\section*{Forward and reverse currents in the EKV model}

\textbf{Problem.} For a long n-channel MOSFET, show from drift and diffusion of a linearised inversion charge that the drain current is the difference of a forward current, independent of the drain voltage, and a reverse current, independent of the source voltage. Relate both to the terminal voltages, find their limiting forms and the transconductances, and evaluate the results for a silicon differential-pair transistor at inversion coefficient 1.

\subsection*{Conventions and premises}

The channel has length $L$ and width $W$. The coordinate $x$ runs from the source ($x=0$) to the drain ($x=L$), and $y$ runs from the oxide interface into the p-type body. The gate, source and drain voltages $V_G$, $V_S$, $V_D$ are referred to the body, and $V_{DS}=V_D-V_S$. The drain current $I_D$ is positive when it enters the drain.

The elementary charge is $e$, the thermal voltage is $\phi_t=k_BT/e$, the permittivity of the semiconductor is $\varepsilon_s$, and the oxide capacitance per area is $C_{ox}=\varepsilon_{ox}/t_{ox}$. The electrostatic potential $\psi$ is measured from the neutral body, and its value at the interface is $\psi_s$. The inversion charge per area is $-Q$, so that $Q$ is positive. The channel voltage $V(x)$ is defined by placing the electron quasi-Fermi level at the energy $eV$ below the Fermi level of the body.

The results hold under the following premises.

\begin{enumerate}
\item[P1.] The device is in a steady state, at uniform temperature, and uniform across its width. No current flows to the gate or the body, and there is no generation or recombination in the channel.
\item[P2.] The channel is gradual: at each $x$ the potential obeys the one-dimensional Poisson equation in $y$. The body has a uniform density $N_A$ of ionised acceptors and is treated in the depletion approximation, with $\psi_s>0$. The flat-band voltage $V_{FB}$ is constant, and $V_G>V_{FB}$.
\item[P3.] The electrons obey Boltzmann statistics and enter the charge balance as a sheet at the interface. The effective thickness of the sheet is the same at every $x$: it is that of electrons confined by the depletion field which the given gate voltage produces when $Q=0$.
\item[P4.] The electrons move by drift and diffusion, with a mobility $\mu$ independent of position and bias and with the Einstein diffusion coefficient $D=\mu\phi_t$.
\item[P5.] The contacts fix the channel voltage: $V(0)=V_S$ and $V(L)=V_D$.
\item[P6.] At fixed gate voltage, the function $Q(\psi_s)$ is replaced by its tangent at $Q=0$. This premise is used from Step 5 onward.
\end{enumerate}

\subsection*{Step 1. Charge balance under the gate}

A depletion layer of width $w$ holds the charge $-eN_Aw$ per area. Integrating Poisson's equation twice, with zero field and zero potential at $y=w$, gives $\psi_s=eN_Aw^2/(2\varepsilon_s)$. The magnitude of the depletion charge is therefore
\begin{equation}
Q_B=\sqrt{2e\varepsilon_sN_A\psi_s}=\gamma C_{ox}\sqrt{\psi_s},\qquad
\gamma^2=\frac{2e\varepsilon_sN_A}{C_{ox}^2}.
\label{eq:QB}
\end{equation}
By Gauss's law the voltage across the oxide is $(Q+Q_B)/C_{ox}$. Together with $\psi_s$ it makes up $V_G-V_{FB}$, so that
\begin{equation}
Q=C_{ox}\left(V_G-V_{FB}-\psi_s-\gamma\sqrt{\psi_s}\right).
\label{eq:balance}
\end{equation}
At fixed $V_G$ this is a strictly decreasing function of $\psi_s$. Its zero defines the pinch-off surface potential $\psi_P$:
\begin{equation}
V_G-V_{FB}=\psi_P+\gamma\sqrt{\psi_P},\qquad
\sqrt{\psi_P}=\sqrt{V_G-V_{FB}+\frac{\gamma^2}{4}}-\frac{\gamma}{2}.
\label{eq:psiP}
\end{equation}
The second form is the positive root of a quadratic in $\sqrt{\psi_P}$. The slope of \eqref{eq:balance} at this zero defines the slope factor $n$:
\begin{equation}
n=-\frac{1}{C_{ox}}\left.\frac{\partial Q}{\partial\psi_s}\right|_{\psi_P}
=1+\frac{\gamma}{2\sqrt{\psi_P}}.
\label{eq:n}
\end{equation}
Both $\psi_P$ and $n$ are fixed by the gate voltage and are independent of $x$, $V_S$ and $V_D$.

\subsection*{Step 2. Electron statistics}

Let $n_i$ be the intrinsic density and $\phi_F=\phi_t\ln(N_A/n_i)$. The electron density in the neutral body is $n_i^2/N_A=N_A\exp(-2\phi_F/\phi_t)$, and by P3 the density in the channel is
\begin{equation}
n_e=N_A\exp\frac{\psi-2\phi_F-V}{\phi_t}.
\label{eq:boltz}
\end{equation}
The confining field named in P3 follows from \eqref{eq:QB} at $\psi_s=\psi_P$ and is $E_P=\gamma C_{ox}\sqrt{\psi_P}/\varepsilon_s$. With $\psi=\psi_s-E_Py$ and $V$ constant across the sheet, the density falls as $\exp(-E_Py/\phi_t)$. The integral of this factor over $y>0$ is the effective thickness $\phi_t/E_P$. Hence
\begin{equation}
Q=Q_0\exp\frac{\psi_s-2\phi_F-V}{\phi_t},\qquad
Q_0=\frac{eN_A\phi_t}{E_P}=(n-1)C_{ox}\phi_t.
\label{eq:stat}
\end{equation}
The last equality uses $e\varepsilon_sN_A=\gamma^2C_{ox}^2/2$ and \eqref{eq:n}. Since $Q_0$ does not depend on $x$, the logarithmic derivative of \eqref{eq:stat} along the channel is
\begin{equation}
\frac{\phi_t}{Q}\frac{dQ}{dx}=\frac{d\psi_s}{dx}-\frac{dV}{dx}.
\label{eq:logder}
\end{equation}

\subsection*{Step 3. Drift and diffusion}

The field along the channel is $-d\psi_s/dx$. By P4 the conventional current per width in the $+x$ direction is the sum of the drift term $-\mu Q\,d\psi_s/dx$ and the diffusion term $\mu\phi_t\,dQ/dx$. A current that enters the drain flows in the $-x$ direction, so
\begin{equation}
I_D=\mu W\left(Q\frac{d\psi_s}{dx}-\phi_t\frac{dQ}{dx}\right).
\label{eq:dd}
\end{equation}
By P1 and the continuity equation, $I_D$ has the same value at every $x$. Inserting \eqref{eq:logder} merges the two terms into one:
\begin{equation}
I_D=\mu WQ\frac{dV}{dx}.
\label{eq:qf}
\end{equation}

\subsection*{Step 4. Why the current splits}

Solving \eqref{eq:stat} for the channel voltage gives $V=\psi_s-2\phi_F-\phi_t\ln(Q/Q_0)$. As $\psi_s$ rises toward $\psi_P$, the charge \eqref{eq:balance} falls to zero, so $V$ rises strictly and without bound. The relation can thus be inverted, and the charge is a function $Q(V_G,V)$ in which $x$ does not appear. Integrating \eqref{eq:qf} from $0$ to $L$, with constant $\mu$ and with P5, gives
\begin{equation}
I_D=\mu\frac{W}{L}\int_{V_S}^{V_D}Q(V_G,V)\,dV.
\label{eq:int}
\end{equation}
Because $\psi_s<\psi_P$, equation \eqref{eq:stat} bounds $Q$ by a constant times $\exp(-V/\phi_t)$. The integral therefore converges when its upper limit goes to infinity, and we may write
\begin{equation}
I_D=I_F-I_R,\qquad
I_F=\mu\frac{W}{L}\int_{V_S}^{\infty}Q\,dV,\qquad
I_R=\mu\frac{W}{L}\int_{V_D}^{\infty}Q\,dV.
\label{eq:split}
\end{equation}
The forward current $I_F$ depends on $V_G$ and $V_S$. The reverse current $I_R$ is the same function of $V_G$ and $V_D$. This decomposition follows from P1 to P5; the remaining premise serves to put the two integrals in closed form.

\subsection*{Step 5. Linearisation and normalisation}

Subtracting the first relation of \eqref{eq:psiP} inside \eqref{eq:balance} gives
\begin{equation}
\begin{aligned}
\frac{Q}{C_{ox}}&=\psi_P-\psi_s+\gamma\left(\sqrt{\psi_P}-\sqrt{\psi_s}\right)\\
&=n(\psi_P-\psi_s)+(n-1)\left(\sqrt{\psi_P}-\sqrt{\psi_s}\right)^2.
\end{aligned}
\label{eq:remainder}
\end{equation}
The second line is verified by putting $\gamma=2(n-1)\sqrt{\psi_P}$ and expanding the square. Its first term is the tangent, so P6 reads
\begin{equation}
Q=nC_{ox}(\psi_P-\psi_s),\qquad
\frac{d\psi_s}{dx}=-\frac{1}{nC_{ox}}\frac{dQ}{dx}.
\label{eq:lin}
\end{equation}
At a given $\psi_s$, the ratio of the term dropped to the term kept is
\begin{equation}
\eta=\frac{n-1}{n}\,\frac{\sqrt{\psi_P}-\sqrt{\psi_s}}{\sqrt{\psi_P}+\sqrt{\psi_s}}.
\label{eq:eta}
\end{equation}
It grows as $\psi_s$ falls, so it is largest at the end of the channel that holds the most charge.

Define the normalised charge, the normalised position and the specific current by
\begin{equation}
q=\frac{Q}{2nC_{ox}\phi_t},\qquad
\xi=\frac{x}{L},\qquad
I_{\mathrm{spec}}=2n\mu C_{ox}\frac{W}{L}\phi_t^2.
\label{eq:norm}
\end{equation}
The end values of $q$ are $q_s$ at the source and $q_d$ at the drain. In these terms \eqref{eq:lin} becomes
\begin{equation}
\psi_s=\psi_P-2\phi_tq,
\label{eq:psiq}
\end{equation}
and the condition $\psi_s>0$ of P2 requires $2\phi_tq<\psi_P$ at both ends.

\subsection*{Step 6. Integration along the channel}

Insert \eqref{eq:lin} into \eqref{eq:dd} to eliminate the surface potential:
\begin{equation}
I_D=-\mu W\left(\frac{Q}{nC_{ox}}+\phi_t\right)\frac{dQ}{dx}.
\label{eq:ddlin}
\end{equation}
By \eqref{eq:norm} the bracket equals $\phi_t(2q+1)$, and $dQ/dx=(2nC_{ox}\phi_t/L)\,dq/d\xi$. The prefactors combine into $I_{\mathrm{spec}}$:
\begin{equation}
I_D=-I_{\mathrm{spec}}(2q+1)\frac{dq}{d\xi}
=-I_{\mathrm{spec}}\frac{d}{d\xi}\left(q^2+q\right).
\label{eq:local}
\end{equation}
Both $I_D$ and $I_{\mathrm{spec}}$ are constant along the channel. Integration from $\xi=0$ to $\xi=1$ therefore gives the required result,
\begin{equation}
\boxed{I_D=I_{\mathrm{spec}}\left[\left(q_s^2+q_s\right)-\left(q_d^2+q_d\right)\right]}
\label{eq:main}
\end{equation}
or $I_D=I_{\mathrm{spec}}(i_f-i_r)$, with the normalised forward and reverse currents
\begin{equation}
i_f=q_s^2+q_s,\qquad i_r=q_d^2+q_d.
\label{eq:ifir}
\end{equation}
For $V_{DS}\ge0$ the inversion coefficient is defined as $\mathrm{IC}=i_f$.

In \eqref{eq:local} the term $2q$ comes from drift and the term $1$ from diffusion, so the local ratio of drift to diffusion current is $2q$. Averaged over the channel, the drift current is $I_{\mathrm{spec}}(q_s^2-q_d^2)$ and the diffusion current is $I_{\mathrm{spec}}(q_s-q_d)$. Each of $i_f$ and $i_r$ thus contains a contribution from both mechanisms.

Stopping the integration at an interior point gives the charge profile,
\begin{equation}
q^2+q=(1-\xi)\,i_f+\xi\,i_r.
\label{eq:profile}
\end{equation}
Since $q^2+q$ increases with $q$ for $q>0$, the charge varies monotonically between its end values.

\subsection*{Step 7. The end charges from the terminal voltages}

Put $Q=2nC_{ox}\phi_tq$ and \eqref{eq:psiq} into \eqref{eq:stat} and take the logarithm:
\begin{equation}
\ln q+\ln\frac{2n}{n-1}=\frac{\psi_P-2\phi_F-V}{\phi_t}-2q.
\end{equation}
The terms fixed by the gate are collected in the pinch-off voltage
\begin{equation}
V_P=\psi_P-2\phi_F-\phi_t\ln\frac{2n}{n-1},
\label{eq:VP}
\end{equation}
which leaves
\begin{equation}
2q+\ln q=v,\qquad v=\frac{V_P-V}{\phi_t}.
\label{eq:qv}
\end{equation}
The left side rises strictly from $-\infty$ to $+\infty$ as $q$ runs over the positive numbers, so each $v$ has one solution. Exponentiating and doubling gives $2q\exp(2q)=2\exp v$. With the principal branch $W_0$ of the Lambert function, defined by $W_0(z)\exp W_0(z)=z$, the end charges are
\begin{equation}
q_s=\tfrac12W_0\left(2\exp v_s\right),\qquad
q_d=\tfrac12W_0\left(2\exp v_d\right),
\label{eq:lambert}
\end{equation}
where $v_s=(V_P-V_S)/\phi_t$ and $v_d=(V_P-V_D)/\phi_t$.

It remains to identify the two terms of \eqref{eq:main} with the integrals in \eqref{eq:split}. From \eqref{eq:qv}, $dv=(2+1/q)\,dq$, and hence
\begin{equation}
q\,dv=(2q+1)\,dq=d\left(q^2+q\right).
\label{eq:qdv}
\end{equation}
As $V\to\infty$, $v\to-\infty$ and $q\to0$. With $dV=-\phi_t\,dv$ the forward integral becomes
\begin{equation}
I_F=I_{\mathrm{spec}}\int_{-\infty}^{v_s}q\,dv
=I_{\mathrm{spec}}\left(q_s^2+q_s\right)=I_{\mathrm{spec}}\,i_f,
\label{eq:IF}
\end{equation}
and in the same way $I_R=I_{\mathrm{spec}}\,i_r$. Exchanging $V_S$ and $V_D$ exchanges $I_F$ and $I_R$ and reverses $I_D$. At $V_{DS}=0$ the two components are equal and positive, and the drain current vanishes.

Conversely, a prescribed inversion coefficient fixes the source charge through the positive root of \eqref{eq:ifir}, and then the bias through \eqref{eq:qv}:
\begin{equation}
q_s=\frac{\sqrt{1+4\,\mathrm{IC}}-1}{2},\qquad
V_P-V_S=\phi_t\left(2q_s+\ln q_s\right).
\label{eq:inverse}
\end{equation}

\subsection*{Step 8. Limiting forms and saturation}

By \eqref{eq:qdv}, $I_D/I_{\mathrm{spec}}$ is the integral of $q$ over $v$ from $v_d$ to $v_s$. The limiting currents follow from the limiting forms of $q(v)$.

\emph{Weak inversion.} Equation \eqref{eq:qv} gives $q=\exp(v)\exp(-2q)$, so $q/\exp v\to1$ as $q\to0$. When both end charges are small compared with 1, $i_f\simeq\exp v_s$ and
\begin{equation}
I_D\simeq I_{\mathrm{spec}}\exp\left(\frac{V_P-V_S}{\phi_t}\right)
\left[1-\exp\left(-\frac{V_{DS}}{\phi_t}\right)\right].
\label{eq:weak}
\end{equation}

\emph{Strong inversion.} As $q\to\infty$, $(\ln q)/q\to0$ and so $2q/v\to1$. When both end charges are large compared with 1, $i_f\simeq v_s^2/4$ and
\begin{equation}
I_D\simeq\frac{n\mu C_{ox}W}{2L}\left[(V_P-V_S)^2-(V_P-V_D)^2\right].
\label{eq:strong}
\end{equation}

\emph{Saturation.} Subtracting \eqref{eq:qv} at the drain from the same equation at the source gives
\begin{equation}
\frac{V_{DS}}{\phi_t}=2(q_s-q_d)+\ln\frac{q_s}{q_d}.
\label{eq:vds}
\end{equation}
For $V_{DS}>0$ we have $0<q_d<q_s$, and therefore
\begin{equation}
\frac{I_R}{I_F}=\frac{q_d}{q_s}\,\frac{1+q_d}{1+q_s}<\frac{q_d}{q_s}
<\exp\left(2q_s-\frac{V_{DS}}{\phi_t}\right).
\end{equation}
The reverse current is thus less than a chosen fraction $\delta<1$ of the forward current whenever
\begin{equation}
V_{DS}\ge V_\delta=\phi_t\left(2q_s+\ln\frac{1}{\delta}\right).
\label{eq:sat}
\end{equation}
Saturation is the decay of $I_R$ at constant $I_F$, and the drain current tends to $I_{\mathrm{spec}}\,\mathrm{IC}$.

\subsection*{Step 9. Transconductances}

The source voltage enters \eqref{eq:main} through $v_s$ and the drain voltage through $v_d$. By \eqref{eq:qdv}, $di_f/dv_s=q_s$ and $di_r/dv_d=q_d$, so
\begin{equation}
g_{ms}=-\frac{\partial I_D}{\partial V_S}=\frac{I_{\mathrm{spec}}}{\phi_t}q_s,\qquad
g_{md}=\frac{\partial I_D}{\partial V_D}=\frac{I_{\mathrm{spec}}}{\phi_t}q_d.
\label{eq:gms}
\end{equation}
Equation \eqref{eq:main} factorises as $I_D=I_{\mathrm{spec}}(q_s-q_d)(1+q_s+q_d)$, which gives $g_{ms}-g_{md}=I_D/[\phi_t(1+q_s+q_d)]$.

The gate voltage acts through $V_P$ and through the factor $n$ in $I_{\mathrm{spec}}$. Differentiating \eqref{eq:psiP}, \eqref{eq:n} and \eqref{eq:VP} in turn gives
\begin{equation}
\frac{d\psi_P}{dV_G}=\frac1n,\qquad
\frac{dn}{d\psi_P}=-\frac{n-1}{2\psi_P},\qquad
\frac{dV_P}{d\psi_P}=1-\frac{\phi_t}{2n\psi_P}.
\label{eq:derivs}
\end{equation}
By the chain rule, the gate transconductance $g_m=\partial I_D/\partial V_G$ is the sum of $(g_{ms}-g_{md})\,dV_P/dV_G$ and $(I_D/n)\,dn/dV_G$. For $V_{DS}>0$ it follows that
\begin{equation}
\frac{g_m}{I_D}=\frac{1-\phi_t/(2n\psi_P)}{n\phi_t(1+q_s+q_d)}-\frac{n-1}{2n^2\psi_P}.
\label{eq:gm}
\end{equation}
The two terms that contain $1/\psi_P$ come from the variation of $n$. If $n$ is held at its operating value and $q_d\to0$, then \eqref{eq:inverse} reduces \eqref{eq:gm} to
\begin{equation}
\left(\frac{g_m}{I_D}\right)_0=\frac{1}{n\phi_t}\,\frac{2}{1+\sqrt{1+4\,\mathrm{IC}}}.
\label{eq:gm0}
\end{equation}

Consider a differential pair of two identical transistors with a common body, with their joined sources fed by an ideal tail current source and their drains held at one fixed voltage. At balance the tail current is $2I_D$. Let the gates move by $\pm\Delta V/2$ and the source node by $\Delta V_S$. To first order the two currents change by $\pm g_m\Delta V/2-g_{ms}\Delta V_S$. Their sum is fixed by the tail source, so $\Delta V_S=0$, and the difference of the drain currents is $g_m\Delta V$.

\subsection*{Step 10. Numerical illustration}

Take one transistor of a balanced silicon pair at $\mathrm{IC}=1$ and $T=300$ K, with $W=20\,\mu\mathrm{m}$, $L=2\,\mu\mathrm{m}$, $V_S=0.3$ V and $V_{DS}=200$ mV. The static dielectric constant of silicon is 11.7 (compiled value, Ioffe Institute). The following are assumed parameters of a model device: $N_A=2 \times 10^{17}\,\mathrm{cm}^{-3}$, $n_i=10^{10}\,\mathrm{cm}^{-3}$, an oxide of thickness 5 nm and relative permittivity 4, $V_{FB}=-0.9$ V and $\mu=300\,\mathrm{cm^2/(V\,s)}$. The results that rest on them are those of the model.

\emph{Device constants.} The definitions give $\phi_t=25.85$ mV, $C_{ox}=7.08\,\mathrm{fF}/\mu\mathrm{m}^2$, $\gamma^2=0.132$ V and $\phi_F=0.435$ V.

\emph{Source end.} At $\mathrm{IC}=1$, equation \eqref{eq:inverse} gives
\begin{equation}
q_s=\frac{\sqrt5-1}{2}=0.618,\qquad v_s=2q_s+\ln q_s=0.755.
\end{equation}
The ratio of drift to diffusion current at the source is $2q_s=1.24$. At this $v_s$ the weak-inversion form would give $i_f=2.13$ and the strong-inversion form $i_f=0.142$. The first is more than twice the value $i_f=1$ and the second is less than a fifth of it, so the full expression \eqref{eq:main} is needed.

\emph{Gate bias.} The pinch-off voltage is $V_P=V_S+\phi_tv_s=0.3195$ V. By \eqref{eq:derivs}, $V_P$ increases with $\psi_P$ for $\psi_P>\phi_t/2$, so \eqref{eq:VP}, with $n$ from \eqref{eq:n}, has at most one root in that range. Numerical solution gives $\psi_P=1.258$ V and $n=1.162$, and \eqref{eq:psiP} then gives $V_G=0.765$ V. At the source, \eqref{eq:psiq} yields $\psi_s=1.226$ V, which is positive as P2 requires. By \eqref{eq:eta}, the charge dropped in the linearisation is at most 0.090\,\% of the charge kept.

\emph{Currents.} From \eqref{eq:norm} and \eqref{eq:IF},
\begin{equation}
I_F=I_{\mathrm{spec}}=3.301\,\mu\mathrm{A}.
\end{equation}
This forward current stays the same as the drain voltage is raised at fixed $V_G$ and $V_S$. The reverse current follows from \eqref{eq:lambert} with $v_d=v_s-V_{DS}/\phi_t$; the last row of the table is the operating point.

\begin{center}
\begin{tabular}{cccc}
$V_{DS}$ (mV) & $q_d$ & $i_r$ & $I_D$ ($\mu$A)\\
\hline
25 & 0.37901 & 0.52265 & 1.576\\
50 & 0.20435 & 0.24611 & 2.489\\
100 & 0.04096 & 0.04263 & 3.160\\
200 & 0.00093 & 0.00093 & 3.298
\end{tabular}
\end{center}

For $\delta=0.01$, equation \eqref{eq:sat} gives $V_\delta=151$ mV. The operating point lies above this voltage, and its reverse current is $I_R=3.06$ nA, or 0.093\,\% of $I_F$.

Step 8 describes saturation as the decay of the reverse current at constant forward current, and the plot shows this for $\mathrm{IC}=1$, with the currents in units of $I_{\mathrm{spec}}=3.301\,\mu\mathrm{A}$ and with $V_G=0.765$ V and $V_S=0.3$ V held fixed. As $V_{DS}$ rises, $i_f$ stays constant while $i_r$ falls from $i_f$ toward zero, so their difference, the drain current, rises and levels off. Beyond the marked voltage $V_\delta=151$ mV, the drain current is within 1\,\% of the forward current.

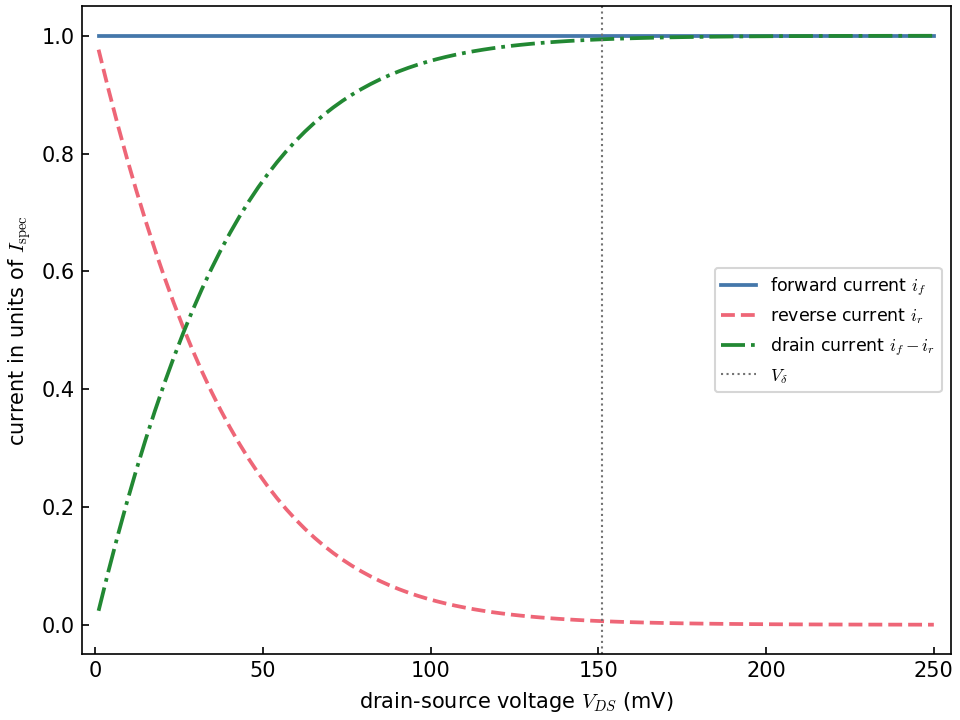

\emph{Transconductance.} Equation \eqref{eq:gms} gives $g_{ms}=78.9\,\mu\mathrm{S}$ and $g_{md}=0.118\,\mu\mathrm{S}$. Equation \eqref{eq:gm} gives $g_m/I_D=20.3\,\mathrm{V}^{-1}$, against $20.6\,\mathrm{V}^{-1}$ from the reduced form \eqref{eq:gm0}. The model pair at inversion coefficient 1 therefore draws a tail current $2I_D=6.60\,\mu\mathrm{A}$ and has a differential transconductance $g_m=67.0\,\mu\mathrm{S}$.